\section*{Why does a pressure pulse give a sputtering yield cubic in the electronic stopping power?}

\textbf{Question.} A thick organic photoresist film is hit at normal incidence by MeV iodine ions. Each ion deposits electronic energy $S_e$ per unit path length along a straight track. The resulting pressure pulse pushes molecules outward, and a molecule leaves if its outward momentum exceeds a fixed threshold. I would like to see why the yield per ion is $Y\propto S_e^3$. Could someone derive it in two independent ways, with the prefactor, and say what each derivation assumes?

\section*{Answer}

The outward impulse at distance $R$ from the point of impact is proportional to $S_e/R$. A fixed momentum threshold therefore cuts out a hemisphere whose radius is proportional to $S_e$, and its volume gives the cube. The first derivation below follows the pulse in time. The second uses a dilation symmetry and a stationary equation, and never needs the pulse itself.

\subsection*{Model and conventions}

The film fills the half-space $z>0$, with $z$ the depth below the free surface $z=0$. The track is the half-line $\rho=0$, $z>0$, where $\rho$ is the distance from the track axis, and $R=\sqrt{\rho^2+z^2}$. The film consists of identical molecules of mass $M$ and number density $n$. The ion deposits its energy at $t=0$, with $S_e$ uniform along the track.

The excess pressure $P$ is $\Gamma$ times the density of deposited energy, with a dimensionless constant $\Gamma$. It spreads diffusively with a constant diffusivity $D$ and vanishes at the free surface:
\begin{equation}
\frac{\partial P}{\partial t}=D\nabla^2P,\qquad P(z=0)=0,\qquad P(t=0)=\Gamma S_e\,\delta^2(\boldsymbol\rho).
\end{equation}
Here $\delta^2$ is the two-dimensional delta function in the plane normal to the track.

The force per unit volume is $-\nabla P$, and each molecule occupies the volume $1/n$. Outward means towards negative $z$, so the outward momentum collected by a molecule that starts at rest is
\begin{equation}
J(\rho,z)=\frac1n\int_0^\infty\frac{\partial P}{\partial z}\,dt .
\end{equation}
Molecules are held at their initial positions while this integral is taken. A molecule is ejected if $J>p_c$, where $p_c$ is the same at every depth. The yield $Y$ is the mean number of ejected molecules per ion, which is $n$ times the volume in which $J>p_c$.

The claim to be proved is
\begin{equation}
Y=\frac{\Gamma^3S_e^3}{12\pi^2n^2D^3p_c^3}.
\end{equation}

\subsection*{Derivation 1: follow the pulse in time}

\textbf{Step 1: the pressure.} Continue $P$ to negative $z$ as an odd function. The continued function vanishes at $z=0$ by symmetry, so the boundary condition is met, and the problem becomes free diffusion from the initial state $\Gamma S_e\,\delta^2(\boldsymbol\rho)\,\mathrm{sgn}(z)$. Diffusion in the plane and along $z$ factorises. The planar factor is the two-dimensional heat kernel. The factor along $z$ is
\begin{equation}
\int_{-\infty}^{\infty}\mathrm{sgn}(z')\,\frac{e^{-(z-z')^2/4Dt}}{\sqrt{4\pi Dt}}\,dz'
=\mathrm{erf}\!\left(\frac{z}{\sqrt{4Dt}}\right).
\end{equation}
Hence
\begin{equation}
P=\frac{\Gamma S_e}{4\pi Dt}\,e^{-\rho^2/4Dt}\,
\mathrm{erf}\!\left(\frac{z}{\sqrt{4Dt}}\right).
\end{equation}

\textbf{Step 2: the outward force.} The derivative of the error function contributes $2e^{-z^2/4Dt}/\sqrt{4\pi Dt}$, so
\begin{equation}
\frac{\partial P}{\partial z}
=\frac{2\Gamma S_e}{(4\pi Dt)^{3/2}}\,e^{-R^2/4Dt}.
\end{equation}
The coordinates $\rho$ and $z$ have combined into $R$. The outward force is the same at all points of a hemisphere centred on the impact point. Setting its time derivative to zero gives $-3/(2t)+R^2/(4Dt^2)=0$, so the force at radius $R$ peaks at $t=R^2/(6D)$.

\textbf{Step 3: the impulse.} Substitute $s=R/\sqrt{4Dt}$. Then $dt=-R^2\,ds/(2Ds^3)$ and $(4\pi Dt)^{-3/2}=s^3/(\pi^{3/2}R^3)$. The powers of $s$ cancel:
\begin{equation}
\int_0^\infty\frac{e^{-R^2/4Dt}}{(4\pi Dt)^{3/2}}\,dt
=\frac{1}{2\pi^{3/2}DR}\int_0^\infty e^{-s^2}ds
=\frac{1}{4\pi DR}.
\end{equation}
With the factor $2\Gamma S_e/n$ this becomes
\begin{equation}
J=\frac{\Gamma S_e}{2\pi nD}\,\frac1R .
\end{equation}

\textbf{Step 4: the crater.} The condition $J>p_c$ is equivalent to $R<R_c$, with
\begin{equation}
R_c=\frac{\Gamma S_e}{2\pi nDp_c}.
\end{equation}
The crater is a hemisphere, so its radius at the surface and its depth on the axis are both $R_c$. On any vertical line, $J$ decreases with depth. Every molecule above an ejected one therefore also meets the ejection condition, and no ejected molecule has a retained one above it.

\textbf{Step 5: the yield.} The hemisphere contains
\begin{equation}
Y=n\,\frac{2\pi}{3}R_c^3
=\frac{2\pi n}{3}\left(\frac{\Gamma S_e}{2\pi nDp_c}\right)^3
=\frac{\Gamma^3S_e^3}{12\pi^2n^2D^3p_c^3}
\end{equation}
molecules, which is the claim.

\subsection*{Derivation 2: dilation symmetry and a stationary equation}

\textbf{Step 1: the symmetry.} For any $\lambda>0$ define
\begin{equation}
\tilde P(\mathbf r,t)=\lambda^2P(\lambda\mathbf r,\lambda^2t).
\end{equation}
Both sides of the diffusion equation acquire the factor $\lambda^4$, so $\tilde P$ obeys the same equation. It vanishes at $z=0$. Its initial value is $\lambda^2\Gamma S_e\,\delta^2(\lambda\boldsymbol\rho)=\Gamma S_e\,\delta^2(\boldsymbol\rho)$, the same as that of $P$. The problem is posed for odd continuations that are tempered distributions depending continuously on $t\ge0$. In that class the heat equation with given initial data has one solution, so $\tilde P=P$.

\textbf{Step 2: the exponent.} Let $\Pi(\mathbf r)=\int_0^\infty P\,dt$ be the time-integrated pressure, assumed to converge away from the track. The symmetry gives
\begin{equation}
\Pi(\mathbf r)=\int_0^\infty\lambda^2P(\lambda\mathbf r,\lambda^2t)\,dt=\Pi(\lambda\mathbf r).
\end{equation}
Thus $\Pi$ does not change under dilation. Its derivative $nJ=\partial\Pi/\partial z$ then obeys $J(\lambda\mathbf r)=J(\mathbf r)/\lambda$. Because the problem is linear, $J$ is also proportional to $S_e$. Writing the stopping power as a subscript,
\begin{equation}
J_{\lambda S_e}(\lambda\mathbf r)=\lambda J_{S_e}(\lambda\mathbf r)=J_{S_e}(\mathbf r).
\end{equation}
Multiplying $S_e$ by $\lambda$ therefore enlarges the crater by $\lambda$ in every direction, without a change of shape. If the crater volume is finite and nonzero,
\begin{equation}
Y(\lambda S_e)=\lambda^3Y(S_e)\quad\Longrightarrow\quad Y\propto S_e^3 .
\end{equation}
The remaining steps prove that the volume is finite and supply the prefactor.

\textbf{Step 3: a stationary equation.} Integrate the diffusion equation over all times. With $P\to0$ at late times, the left side gives minus the initial pressure:
\begin{equation}
D\nabla^2\Pi=-\Gamma S_e\,\delta^2(\boldsymbol\rho),\qquad \Pi(z=0)=0 .
\end{equation}
Since $\Pi$ is axially symmetric and unchanged by dilation, it depends on the single variable $u=z/\rho$. Put $\Pi=f(u)$. Then $\partial\Pi/\partial\rho=-uf'/\rho$, and away from the track the Laplace equation becomes
\begin{equation}
\frac{u}{\rho^2}\,(uf')'+\frac{f''}{\rho^2}=0
\quad\Longrightarrow\quad (1+u^2)f''+uf'=0 .
\end{equation}
This is a first-order equation for $f'$, with the solution
\begin{equation}
f'(u)=\frac{A}{\sqrt{1+u^2}},\qquad f(u)=A\,\mathrm{arsinh}\,u ,
\end{equation}
where $f(0)=0$ takes care of the free surface.

\textbf{Step 4: the constant.} Surround a unit length of track at fixed depth by a cylinder of radius $\rho\to0$. Flow through its end faces vanishes in this limit, so the flow through its side must equal the source strength:
\begin{equation}
\Gamma S_e=\lim_{\rho\to0}\left(-2\pi\rho D\frac{\partial\Pi}{\partial\rho}\right)
=2\pi DA\lim_{u\to\infty}\frac{u}{\sqrt{1+u^2}}=2\pi DA .
\end{equation}
Hence $A=\Gamma S_e/(2\pi D)$, and
\begin{equation}
J=\frac1n\frac{\partial\Pi}{\partial z}=\frac{f'(u)}{n\rho}
=\frac{\Gamma S_e}{2\pi nD\sqrt{\rho^2+z^2}} .
\end{equation}

\textbf{Step 5: count by layers.} At depth $z$ the condition $J>p_c$ selects a disc with $\rho^2<R_c^2-z^2$, where $R_c=\Gamma S_e/(2\pi nDp_c)$. The deepest disc lies at $z=R_c$. Summing the layers,
\begin{equation}
Y=n\int_0^{R_c}\pi(R_c^2-z^2)\,dz=\frac{2\pi n}{3}R_c^3
=\frac{\Gamma^3S_e^3}{12\pi^2n^2D^3p_c^3}.
\end{equation}
The volume is finite, and the prefactor agrees with the first derivation.

\subsection*{Numbers for a model resist}

Take a film of thickness 500 nm and iodine ions of 20 MeV. All material parameters here are assumed: $S_e=5$ keV/nm, $\Gamma=0.1$, $D=4$ nm$^2$/ps, mass density 1.2 g/cm$^3$ and $M=500$ amu. The threshold is set by an assumed surface barrier $U=1$ eV through $p_c=\sqrt{2MU}$, the normal momentum at which the kinetic energy $p^2/(2M)$ equals the barrier.

These inputs give $n=1.45$ nm$^{-3}$ and a threshold velocity $p_c/M=621$ m/s. The results are as follows.

\begin{center}
\begin{tabular}{lll}
$S_e$ (keV/nm) & $R_c$ (nm) & $Y$ (molecules per ion)\\
\hline
5 & 4.28 & 237\\
10 & 8.55 & 1890
\end{tabular}
\end{center}

Doubling $S_e$ doubles the crater radius and multiplies the yield by 8. Both craters are shallower than 1/50 of the film thickness. In the first row the force at the crater edge peaks at 0.762 ps, and the ion loses 0.107\% of its energy over the crater depth.

\subsection*{What each route assumes}

\textbf{Both routes} use the model stated at the start: normal incidence, a half-space, uniform $S_e$, linear diffusion, zero pressure at the surface, and a threshold on the normal impulse. They also require $\Gamma$, $n$, $D$ and $p_c$ to be independent of $S_e$. If instead $\Gamma\propto S_e^m$, then $R_c\propto S_e^{1+m}$ and the yield exponent becomes $3(1+m)$.

\textbf{Derivation 1} uses the explicit solution, and hence the heat kernel and its factorisation. In return it shows when the impulse arrives. The substitution of Step 3, stopped at time $t$, shows that the fraction
\begin{equation}
\frac{J(t)}{J(\infty)}=\mathrm{erfc}\!\left(\frac{R}{\sqrt{4Dt}}\right)
\end{equation}
has been collected by then. Suppose that a molecule stops collecting at $t=bR^2/D$, with $b$ a fixed number. The fraction is then the constant $\mathrm{erfc}(1/(2\sqrt b))$, so the cube survives with a smaller prefactor. A stopping time $\tau$ common to all molecules adds the fixed length $\sqrt{4D\tau}$ to the problem, and the crater radius is no longer proportional to $S_e$.

\textbf{Derivation 2} uses uniqueness of the solution, convergence of $\Pi$, decay of $P$ at late times, and the absence of any fixed length in the equations. The exponent follows from the symmetry together with a finite crater volume. That last condition matters. The radial impulse is $-(1/n)\,\partial\Pi/\partial\rho=Az/(n\rho R)$, and combining it with the normal part $A/(nR)$ gives the magnitude
\begin{equation}
|\mathbf J|=\frac{A}{nR}\sqrt{1+\frac{z^2}{\rho^2}}=\frac{A}{n\rho}.
\end{equation}
A threshold on this magnitude would select the cylinder $\rho<R_c$ of unlimited depth. Counting its molecules down to a fixed depth $d$ would give $n\pi R_c^2d\propto S_e^2$. The cube thus rests on the threshold being set on the outward component.

\textbf{Finite track width.} Both routes take a track of zero width. Let the initial energy instead have the radial profile $e^{-\rho^2/a^2}/(\pi a^2)$. By linearity, $1/R$ in $J$ is replaced by its average over the profile. For $R\gg a$, with $\theta$ the angle from the inward normal,
\begin{equation}
\left\langle\frac1R\right\rangle=\frac1R-\frac{a^2}{2R^3}\,\frac{3\cos^2\theta-1}{2}+O\!\left(\frac{a^4}{R^5}\right).
\end{equation}
The crater radius changes by the relative amount $-(a^2/2R_c^2)(3\cos^2\theta-1)/2$ to this order. Its integral over the hemisphere is zero, because $\int_0^{\pi/2}(3\cos^2\theta-1)\sin\theta\,d\theta=0$. The crater changes shape at order $a^2/R_c^2$, but the relative change of the yield starts at order $a^4/R_c^4$. The cubic law is therefore the limit $R_c\gg a$.

At the other end there is a cutoff. The profile and $1/R$ both decrease outward, so the average is largest at the impact point, where it equals
\begin{equation}
\int_0^\infty\frac1\rho\,\frac{e^{-\rho^2/a^2}}{\pi a^2}\,2\pi\rho\,d\rho=\frac{\sqrt\pi}{a}.
\end{equation}
No molecule reaches the threshold if $R_c\le a/\sqrt\pi$, that is, if
\begin{equation}
S_e\le\frac{2\sqrt\pi\,nDp_c\,a}{\Gamma}.
\end{equation}
For the model resist with an assumed $a=1$ nm, this cutoff lies at 0.660 keV/nm.

Averaging $1/R$ over the track profile gives the crater depth on the axis and the crater radius at the surface, plotted here against $S_e$ for $a=1$ nm and the other parameters of the model resist, together with the zero-width result $R_c$. Both dimensions vanish at the cutoff and approach the straight line $R_c\propto S_e$ as $S_e$ grows. At the upper end of the plotted range the crater is still slightly shallower and wider than the hemisphere.

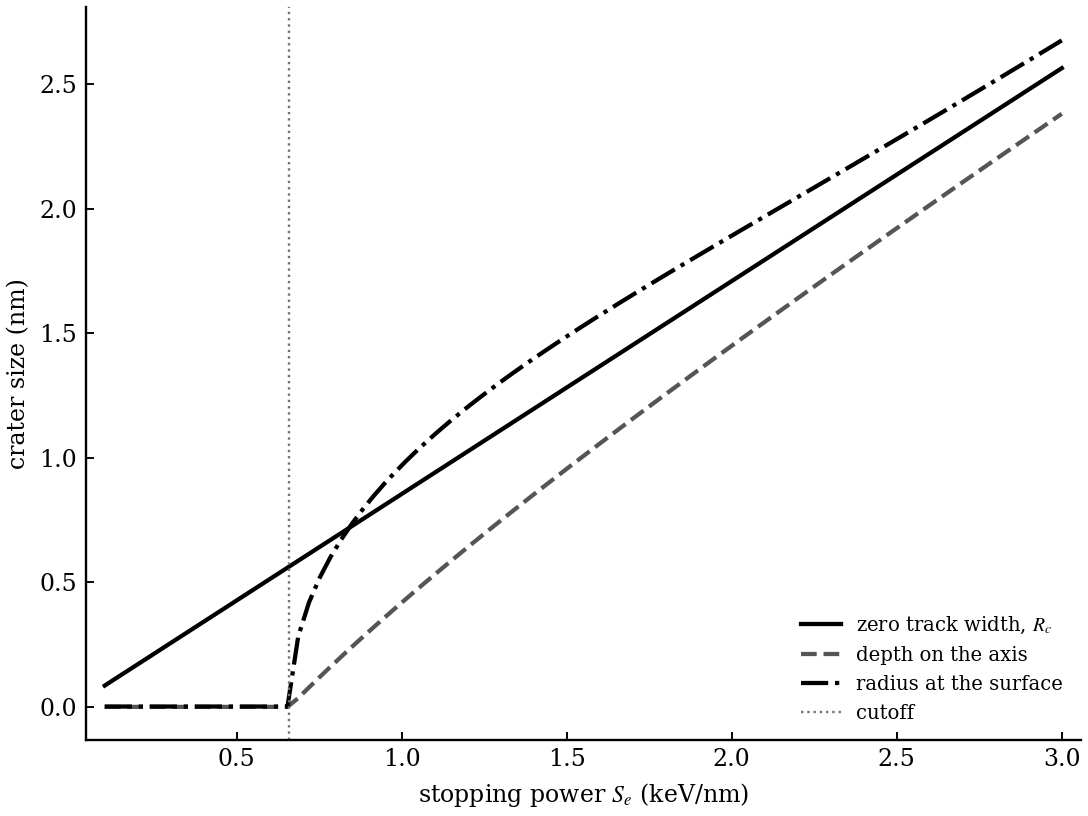

